\section*{Capacitance between a gate sidewall and the top of a raised source, both of finite length}

\textbf{Question.} I want the parasitic capacitance between the vertical sidewall of a gate and the horizontal top of the raised silicon epitaxy beside it. A spacer of 6~nm separates the two. In my model the planes of the two electrodes meet at the origin. The gate wall occupies $x=0$, $a<y<b$, and the source plane occupies $y=0$, $c<x<d$. One uniform dielectric fills the quadrant $x>0$, $y>0$, and no flux passes through the bare parts of its edges. How do I get the capacitance per width in closed form when both electrodes are finite, and what does it come to for my spacer?

\bigskip
\textbf{Answer.} With permittivity $\varepsilon$, the capacitance per width is
\begin{equation}
C=\varepsilon\,\frac{K(k')}{K(k)},\qquad
k^2=\frac{(a^2+c^2)(b^2+d^2)}{(b^2+c^2)(a^2+d^2)},\qquad k'^2=1-k^2 .
\label{result}
\end{equation}
Here $K$ is the complete elliptic integral of the first kind, written as a function of the modulus $k$:
\begin{equation}
K(k)=\int_0^1\frac{ds}{\sqrt{(1-s^2)(1-k^2s^2)}} .
\label{K}
\end{equation}
The derivation maps the quadrant onto a rectangle in which the electrodes are two opposite sides.

\subsection*{Premises}

Nothing varies along the width, and the dielectric holds no charge. The lengths satisfy $0\le a<b$ and $0\le c<d$, and $a$ and $c$ are not both zero. The potential $\phi(x,y)$ is bounded and obeys
\begin{equation}
\nabla^2\phi=0,\qquad \phi=V\ \text{on the gate},\qquad \phi=0\ \text{on the source},\qquad
\frac{\partial\phi}{\partial n}=0\ \text{on the bare edges}.
\label{problem}
\end{equation}
The capacitance is $C=Q/V$, where $Q$ is the charge per width on the gate face that borders the quadrant.

The modulus lies between 0 and 1. It is positive because $a^2+c^2>0$, and multiplying out the products in \eqref{result} gives
\begin{equation}
k'^2=\frac{(b^2-a^2)(d^2-c^2)}{(b^2+c^2)(a^2+d^2)}>0 .
\label{kprime}
\end{equation}

\subsection*{Step 1: from the quadrant to a half-plane}

Let $z=x+iy$. The function $w=z^2$ doubles the polar angle, so it maps the quadrant one-to-one onto the upper half-plane. A point $iy$ of the vertical edge goes to $-y^2$, and a point $x$ of the horizontal edge goes to $x^2$. The gate becomes the interval $(-b^2,-a^2)$ and the source becomes $(c^2,d^2)$.

Next take
\begin{equation}
t=\frac{b^2+c^2}{a^2+c^2}\;\frac{w+a^2}{w+b^2}.
\label{mobius}
\end{equation}
This is a fractional linear map with real coefficients. Its determinant has the sign of $b^2-a^2>0$, so it maps the upper half-plane one-to-one onto itself. Substitution gives
\begin{equation}
w=-a^2\mapsto 0,\qquad w=c^2\mapsto 1,\qquad w=d^2\mapsto \frac{1}{k^2},\qquad w=-b^2\mapsto\infty .
\label{points}
\end{equation}
The third image is where the modulus in \eqref{result} comes from. The edge of the quadrant is now divided as follows:
\begin{itemize}
\item $0<t<1$: the bare edge between the electrodes, around the corner;
\item $1<t<1/k^2$: the source;
\item $t>1/k^2$: the bare edges beyond $d$ and above $b$;
\item $t<0$: the gate.
\end{itemize}
The point $z=\infty$ goes to $t_\infty=(b^2+c^2)/(a^2+c^2)$. Since $k^2t_\infty=(b^2+d^2)/(a^2+d^2)>1$, it lies inside the third interval.

\subsection*{Step 2: from the half-plane to a rectangle}

Define
\begin{equation}
\zeta(t)=u+iv=\frac12\int_0^t\frac{d\tau}{\sqrt{\tau}\,\sqrt{1-\tau}\,\sqrt{1-k^2\tau}},
\label{sc}
\end{equation}
where each root is positive on $0<\tau<1$ and is continued through the upper half-plane. The half-plane is simply connected and has no branch point inside, so the integral does not depend on the path. I now follow $\zeta$ along the real axis.

\textbf{The interval $0<t<1$.} The integrand is positive. With $\tau=s^2$ the integral up to $t=1$ is \eqref{K}, so $\zeta$ runs along the real axis from $0$ to $K(k)$.

\textbf{The interval $1<t<1/k^2$.} When $\tau$ passes above the point 1, the argument of $1-\tau$ goes from $0$ to $-\pi$. Hence $\sqrt{1-\tau}=-i\sqrt{\tau-1}$, and
\begin{equation}
\zeta=K(k)+\frac{i}{2}\int_1^t\frac{d\tau}{\sqrt{\tau(\tau-1)(1-k^2\tau)}} .
\label{source}
\end{equation}
Put $\tau=1/(1-k'^2s^2)$, so that $s$ runs from 0 to 1 as $\tau$ runs from 1 to $1/k^2$. Then
\begin{equation}
\tau(\tau-1)(1-k^2\tau)=\frac{k'^4s^2(1-s^2)}{(1-k'^2s^2)^3},\qquad
d\tau=\frac{2k'^2s\,ds}{(1-k'^2s^2)^2},
\label{sub}
\end{equation}
and the integrand, with its factor $\tfrac12$, becomes $1/\sqrt{(1-s^2)(1-k'^2s^2)}$. So $\zeta$ rises vertically from $K(k)$ to $K(k)+iK(k')$.

\textbf{The interval $t>1/k^2$.} The last root gives a second factor $i$ in the same way, so the integrand is real and negative and $\zeta$ moves to the left. The substitution $\tau=1/(k^2s^2)$ turns the distance covered up to $t=\infty$ into \eqref{K}. The path ends at $iK(k')$.

\textbf{The interval $t<0$.} Start again at $t=0$ and go left. Above the origin the argument of $\tau$ grows from $0$ to $\pi$, so $\sqrt\tau=i\sqrt{r}$ with $r=-\tau$, while $d\tau=-dr$. This gives
\begin{equation}
\zeta=\frac{i}{2}\int_0^{-t}\frac{dr}{\sqrt{r(1+r)(1+k^2r)}} .
\label{gate}
\end{equation}
With $r=s^2/(1-s^2)$ the integral up to $r=\infty$, including the factor $\tfrac12$, becomes $K(k')$. So $\zeta$ rises from $0$ to $iK(k')$, which is also where the third path ended.

As $t$ traverses the real axis once, $\zeta$ therefore goes once counterclockwise around the rectangle with corners $0$, $K(k)$, $K(k)+iK(k')$ and $iK(k')$. The integrand falls as $|\tau|^{-3/2}$ at large $|\tau|$, and its singularities on the axis are integrable, so $\zeta$ is continuous up to the boundary, with $t=\infty$ included. By the argument principle, $\zeta$ maps the half-plane one-to-one onto the inside of the rectangle.

\subsection*{Step 3: the potential and its uniqueness}

The gate is now the side $u=0$, the source is the side $u=K(k)$, and the bare edges are the two horizontal sides. Take
\begin{equation}
\phi=V\left(1-\frac{u}{K(k)}\right).
\label{phi}
\end{equation}
It is bounded. It is harmonic in the quadrant, because $u$ is the real part of an analytic function of $z$. It equals $V$ on the gate and $0$ on the source. On a bare edge $v$ is constant, so its derivative along the edge vanishes. By the Cauchy--Riemann equations the derivative of $u$ normal to that edge vanishes too. All conditions in \eqref{problem} hold.

There is no second bounded solution. Let $\psi$ be the difference of two solutions, carried over to the rectangle. It is zero on the vertical sides and has zero normal derivative on the horizontal ones. Continue it by odd reflection in the vertical sides and by even reflection in the horizontal sides. The result is a bounded function on the whole plane, harmonic except perhaps at isolated points, which are the images of the electrode ends, of the corner $z=0$ and of $z=\infty$. Isolated singularities of a bounded harmonic function are removable, and Liouville's theorem then makes $\psi$ constant. Since $\psi=0$ on the vertical sides, $\psi=0$ everywhere.

\subsection*{Step 4: the charge}

The normal from the gate into the dielectric points along $+x$, so the surface charge density is
\begin{equation}
\sigma(y)=-\varepsilon\left.\frac{\partial\phi}{\partial x}\right|_{x=0}
=\frac{\varepsilon V}{K(k)}\frac{\partial u}{\partial x}
=\frac{\varepsilon V}{K(k)}\frac{\partial v}{\partial y},
\label{sigma}
\end{equation}
where the last equality is a Cauchy--Riemann equation. By \eqref{points} and \eqref{gate}, $v=0$ at $y=a$ and $v=K(k')$ at $y=b$. Therefore
\begin{equation}
Q=\int_a^b\sigma\,dy=\frac{\varepsilon V}{K(k)}\bigl[v(b)-v(a)\bigr]=\varepsilon V\,\frac{K(k')}{K(k)},
\label{charge}
\end{equation}
and division by $V$ gives \eqref{result}.

\subsection*{Where the charge sits}

The same map gives the charge density itself. From \eqref{mobius},
\begin{equation}
1-t=\frac{(b^2-a^2)(c^2-w)}{(a^2+c^2)(w+b^2)},\qquad
1-k^2t=\frac{(b^2-a^2)(d^2-w)}{(a^2+d^2)(w+b^2)} .
\label{factors}
\end{equation}
Insert these and $dt/dw$ into the derivative of \eqref{sc}. The powers of $w+b^2$ combine, and
\begin{equation}
\left(\frac{d\zeta}{dw}\right)^2=\frac{(b^2+c^2)(a^2+d^2)}{4(w+a^2)(w+b^2)(c^2-w)(d^2-w)} .
\label{dzdw}
\end{equation}
On the gate $w=-y^2$, $dw=-2y\,dy$ and $d\zeta=i\,dv$, with $v$ rising with $y$. Equation \eqref{sigma} becomes
\begin{equation}
\sigma(y)=\frac{\varepsilon V}{K(k)}\,
\frac{y\,\sqrt{(b^2+c^2)(a^2+d^2)}}{\sqrt{(y^2-a^2)(b^2-y^2)(y^2+c^2)(y^2+d^2)}} .
\label{density}
\end{equation}
The density diverges as an inverse square root at $y=b$, and also at $y=a$ if $a>0$. For $a=0$ the factor $y$ cancels and the density is finite at the corner.

\subsection*{Three consequences}

\textbf{Symmetry and scale.} Exchanging $(a,b)$ with $(c,d)$ leaves $k$ unchanged, so the two electrodes play equal parts. Multiplying all four lengths by one factor also leaves $k$, and hence $C$ per width, unchanged.

\textbf{A value without tables.} For $a=0$ and $b=d=\sqrt3\,c$, equation \eqref{result} gives $k^2=k'^2=\tfrac12$, so $C=\varepsilon$.

\textbf{A ceiling for long source planes.} By \eqref{kprime}, $k'^2$ is proportional to $(d^2-c^2)/(d^2+a^2)=1-(a^2+c^2)/(d^2+a^2)$, which grows with $d$. By \eqref{K}, $K$ grows with its modulus. So $K(k')$ rises, $K(k)$ falls and $C$ rises with $d$. As $d\to\infty$ it approaches a finite ceiling $C_\infty$, which is \eqref{result} with
\begin{equation}
k^2\to k_\infty^2=\frac{a^2+c^2}{b^2+c^2}.
\label{ceiling}
\end{equation}

\subsection*{Your spacer}

Put $y=0$ at the top of the raised epitaxy and treat that top as an equipotential. The spacer sets $c=6$~nm. The other parameters are assumed values of a model device:
\begin{itemize}
\item the gate wall is counted from the level of the epitaxy top, $a=0$~nm, up to $b=40$~nm;
\item the source plane ends at $d=30$~nm;
\item spacer and surrounding dielectric share the relative permittivity 5.
\end{itemize}
The bare strip $0<x<c$ at $y=0$ crosses the spacer. The premise of no flux through it separates the quadrant from the region below, so $C$ does not include the gate and epitaxy sides that face each other there.

Equation \eqref{result} with $a=0$ gives
\begin{equation}
k^2=\frac{c^2(b^2+d^2)}{d^2(b^2+c^2)}=0.0611,\qquad K(k)=1.60,\qquad K(k')=2.81,
\end{equation}
so that $C/\varepsilon=1.76$ and
\begin{equation}
C=78.0\ \text{pF/m},
\end{equation}
which is the same number of attofarads per micrometre of width. With the same gate wall and a source plane of unlimited length, \eqref{ceiling} gives $C_\infty=92.7$~pF/m. The finite plane of this model thus reaches 84.2\,\% of the ceiling.

The plot below shows $C$ against the end $d$ of the source plane, with $a=0$~nm, $b=40$~nm, $c=6$~nm and relative permittivity 5 held fixed. The capacitance rises steeply while the source plane is short, then flattens towards the ceiling $C_\infty$. The vertical line marks the model device at $d=30$~nm.

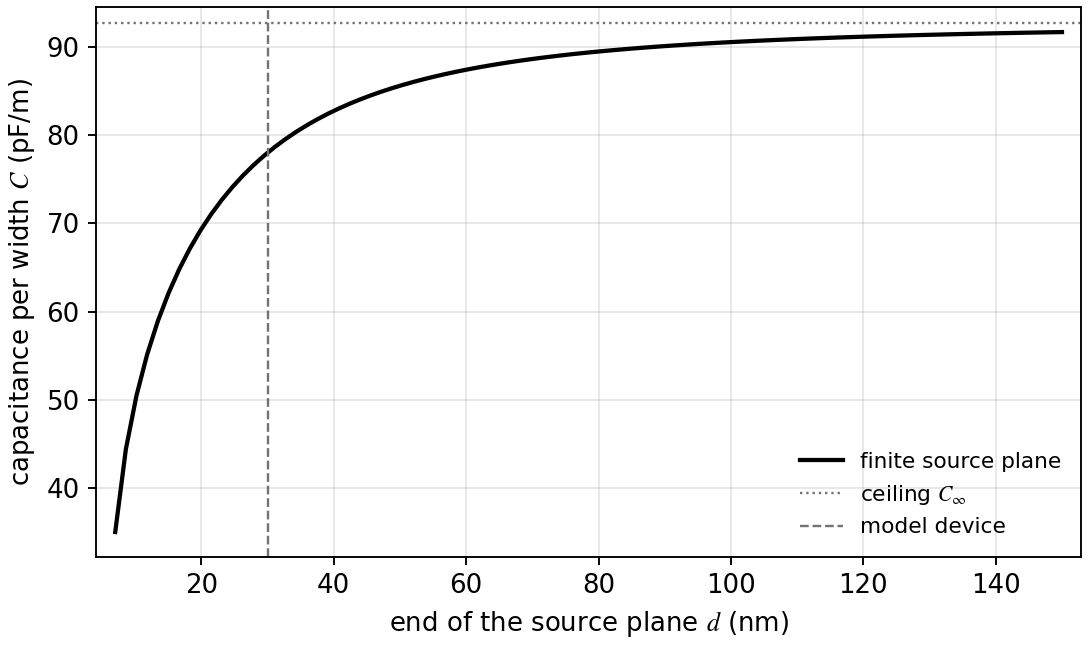

